## Ripple pyrometry correction for stray lamp light

A pyrometer viewing a lamp-heated wafer receives thermal emission and reflected lamp light in the same wavelength band. The lamp ripple labels the reflected part, which can then be subtracted.

### Premises and conventions

1. Two linear detectors work in the same narrow band around the wavelength $\lambda$. One views the wafer and gives $S_w$. The other views the lamps alone and gives $S_l$. Dark offsets have been subtracted.
2. The wafer is opaque, smooth and laterally isotropic. Its reflectance $R$ and emissivity $\varepsilon$ refer to the band and the angle of view, and are constant over the measurement.
3. The unpolarised lamp light that the wafer reflects into the pyrometer would give a signal $gS_l(t)$ if the reflectance were 1. The geometry factor $g$ is the same constant for the mean and for the ripple.
4. Wafer emission does not return to the wafer after reflection in the chamber, and there is no other stray light.
5. $B(T)$ is the signal that a blackbody at temperature $T$ would give in place of the wafer. The thermal emission signal is $E=\varepsilon B(T)$, with $T$ the surface temperature.

Bars denote time averages. At angular frequency $\omega$, a ripple is written $\operatorname{Re}(\hat X e^{i\omega t})$ with complex amplitude $\hat X$. The phase origin is chosen so that $\hat S_l$ is real and positive.

### The ripple frequency

For a sinusoidal supply of frequency $f$ and voltage amplitude $V_0$ across a lamp of constant resistance $R_f$, the electrical power is

$$
P(t)=\frac{V_0^2}{R_f}\sin^2(2\pi f t)=\frac{V_0^2}{2R_f}\left[1-\cos(4\pi f t)\right].
$$

The filament is thus driven with period $1/(2f)$. In the periodic steady state its radiation has this period too, and the ripple component used here has $\omega=4\pi f$.

### Separating emission from reflection

Emission and reflected light add at the wafer detector:

$$
S_w(t)=E(t)+gR\,S_l(t).
$$

Suppose first that the ripple leaves the wafer temperature unmodulated. Then $E$ is constant during the soak. The average and the ripple component of the balance are

$$
\bar S_w=E+gR\,\bar S_l,\qquad \hat S_w=gR\,\hat S_l .
$$

The second equation gives the measured ripple ratio

$$
r\equiv\frac{\hat S_w}{\hat S_l}=gR .
$$

Substitution into the first gives

$$
\boxed{E=\bar S_w-\bar S_l\,\frac{\hat S_w}{\hat S_l}}
$$

The factor $g$ has dropped out: rescaling the lamp signal multiplies $\bar S_l$ and $\hat S_l$ alike. The emission signal therefore needs no calibration of $g$.

### Emissivity and blackbody signal

The emissivity does need that calibration. An opaque reference wafer of known reflectance $R_{\rm ref}$ in the same geometry gives the ratio $r_{\rm ref}=gR_{\rm ref}$, hence $g=r_{\rm ref}/R_{\rm ref}$. Multiplying the lamp signal by this $g$ defines a calibrated lamp signal. From here on $S_l$ denotes that signal, so that $g=1$ and $r=R$.

For an opaque, smooth wafer, energy conservation makes the absorptance $1-R$. Kirchhoff's law, for local thermal equilibrium and the same wavelength, direction and polarisation average, equates absorptance and emissivity. Therefore

$$
\boxed{\varepsilon=1-\frac{\hat S_w}{\hat S_l},\qquad B=\frac{E}{\varepsilon}
=\frac{\bar S_w-r\bar S_l}{1-r}}
$$

To convert $B$ into temperature, let a blackbody at $T_0$ give the calibration signal $B_0$. With $c_2=hc/k_B$, Planck's law in a narrow band gives

$$
\frac{B(T)}{B_0}=\frac{e^{c_2/(\lambda T_0)}-1}{e^{c_2/(\lambda T)}-1}.
$$

Solving for $T$ yields

$$
T=\frac{c_2/\lambda}{\ln\!\left[1+\left(e^{c_2/(\lambda T_0)}-1\right)B_0/B\right]} .
$$

### When is the ripple fast enough?

The remaining premise is that the temperature does not follow the ripple. To test it, consider a wafer of thickness $d$, thermal conductivity $k$ and thermal diffusivity $D$, heated equally and in phase on both faces. The heating light is absorbed at the surfaces, and each face absorbs a flux ripple $\hat q$ in phase with $\hat S_l$. A coefficient $H$ describes the linearised increase of heat loss per face with surface temperature.

Let $z$ be measured from the midplane. The temperature ripple $\theta(z)$ obeys

$$
i\omega\theta=D\frac{d^2\theta}{dz^2},\qquad
k\frac{d\theta}{dz}\bigg|_{d/2}=\hat q-H\theta(d/2).
$$

Symmetry about the midplane selects $\theta=A\cosh(\sigma z)$. The heat equation requires $\sigma^2=i\omega/D$, so

$$
\sigma=\frac{1+i}{\delta},\qquad \delta=\sqrt{\frac{2D}{\omega}} .
$$

The boundary condition becomes $A[k\sigma\sinh(\sigma d/2)+H\cosh(\sigma d/2)]=\hat q$. The surface ripple $\theta_s=A\cosh(\sigma d/2)$ is therefore

$$
\theta_s=\frac{\hat q}{k\sigma\tanh(\sigma d/2)+H}.
$$

As $\omega\to\infty$ at fixed $\hat q$, the hyperbolic tangent tends to 1 and $|\sigma|$ grows without bound, so $\theta_s\to0$. This is the limit in which the boxed relations hold.

At finite frequency, expand $E$ to first order in the temperature ripple. The ripple ratio becomes

$$
\frac{\hat S_w}{\hat S_l}=R+\frac{E'\theta_s}{\hat S_l},\qquad
E'=\varepsilon\frac{dB}{dT}=E\,\frac{c_2}{\lambda T^2}\,\frac{1}{1-e^{-c_2/(\lambda T)}} .
$$

Let $r$ now be the in-phase part of this ratio, and define $\rho=E'\operatorname{Re}\theta_s/\hat S_l$. Then $r=R+\rho$, and the boxed formulas return the apparent values

$$
E_{\rm app}=E-\rho\bar S_l,\qquad \varepsilon_{\rm app}=\varepsilon-\rho .
$$

Their quotient differs from the true blackbody signal by

$$
B_{\rm app}-B=\frac{\varepsilon B-\rho\bar S_l}{\varepsilon-\rho}-B
=\frac{\rho\,(B-\bar S_l)}{\varepsilon-\rho}.
$$

The errors in emission and emissivity thus cancel in $B$ when $\bar S_l=B$. Otherwise, an estimate of $\rho$ permits the correction

$$
B=\frac{E_{\rm app}+\rho\bar S_l}{\varepsilon_{\rm app}+\rho}.
$$

### Numerical illustration: a steady soak

A lamp supply at 50 Hz gives ripple at 100 Hz. Consider a model opaque wafer viewed at 950 nm, with $g=1$ after calibration. A blackbody at 1273 K gives 100 mV. The constructed readings are:

| Signal | Mean (mV) | In-phase ripple amplitude (mV) |
|---|---:|---:|
| Wafer | 136 | 6 |
| Lamp | 200 | 20 |

The ripple ratio is $r=$ 0.300. The boxed formulas then give:

- thermal emission $E=$ 76 mV
- emissivity $\varepsilon=$ 0.700
- blackbody signal $B=$ 109 mV
- wafer temperature $T=$ 1281.9 K

Dividing the whole wafer signal by the same emissivity, without subtracting the lamp light, would give 1348.3 K. The stray light would thus raise the inferred temperature by 66.4 K.

For the thermal ripple, take a thickness of 0.775 mm and these assumed parameters: $k=$ 25 W/(m K), $D=$ 0.1 cm²/s, $H=$ 300 W/(m² K) and $\hat q=$ 1 W/cm² per face. They give $\delta=$ 0.178 mm and a surface temperature ripple of amplitude $|\theta_s|=$ 0.0499 K.

The test of whether the temperature follows the ripple rests on $\theta_s$, plotted here against the supply frequency $f$ with $d$, $k$, $D$, $H$ and $\hat q$ held at the values above. Both the amplitude and the in-phase part fall towards zero at high frequency. The in-phase part, which alone enters $\rho$, nearly levels off at intermediate frequencies while the amplitude keeps falling.

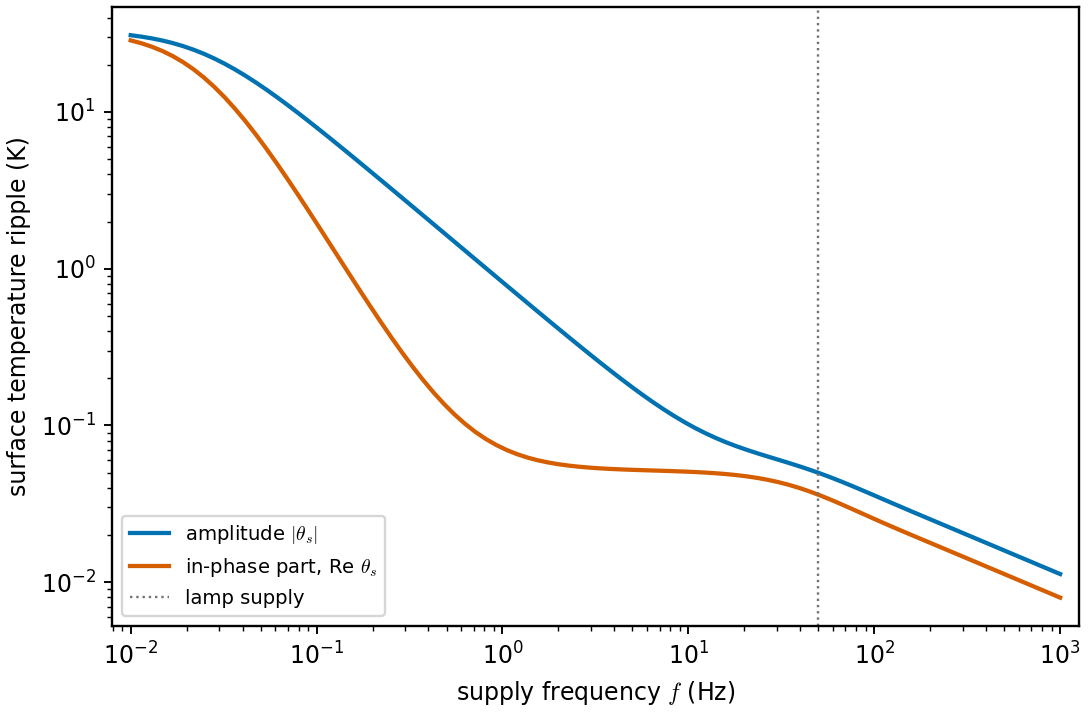

Evaluating $E'$ at the emission and temperature just found gives $\rho=$ 0.00127. The corrected blackbody signal is 108.74 mV, which changes the inferred temperature by 0.17 K. In this model soak, the residual thermal modulation therefore shifts the result by less than 1 K, and the corrected wafer temperature is 1282.0 K.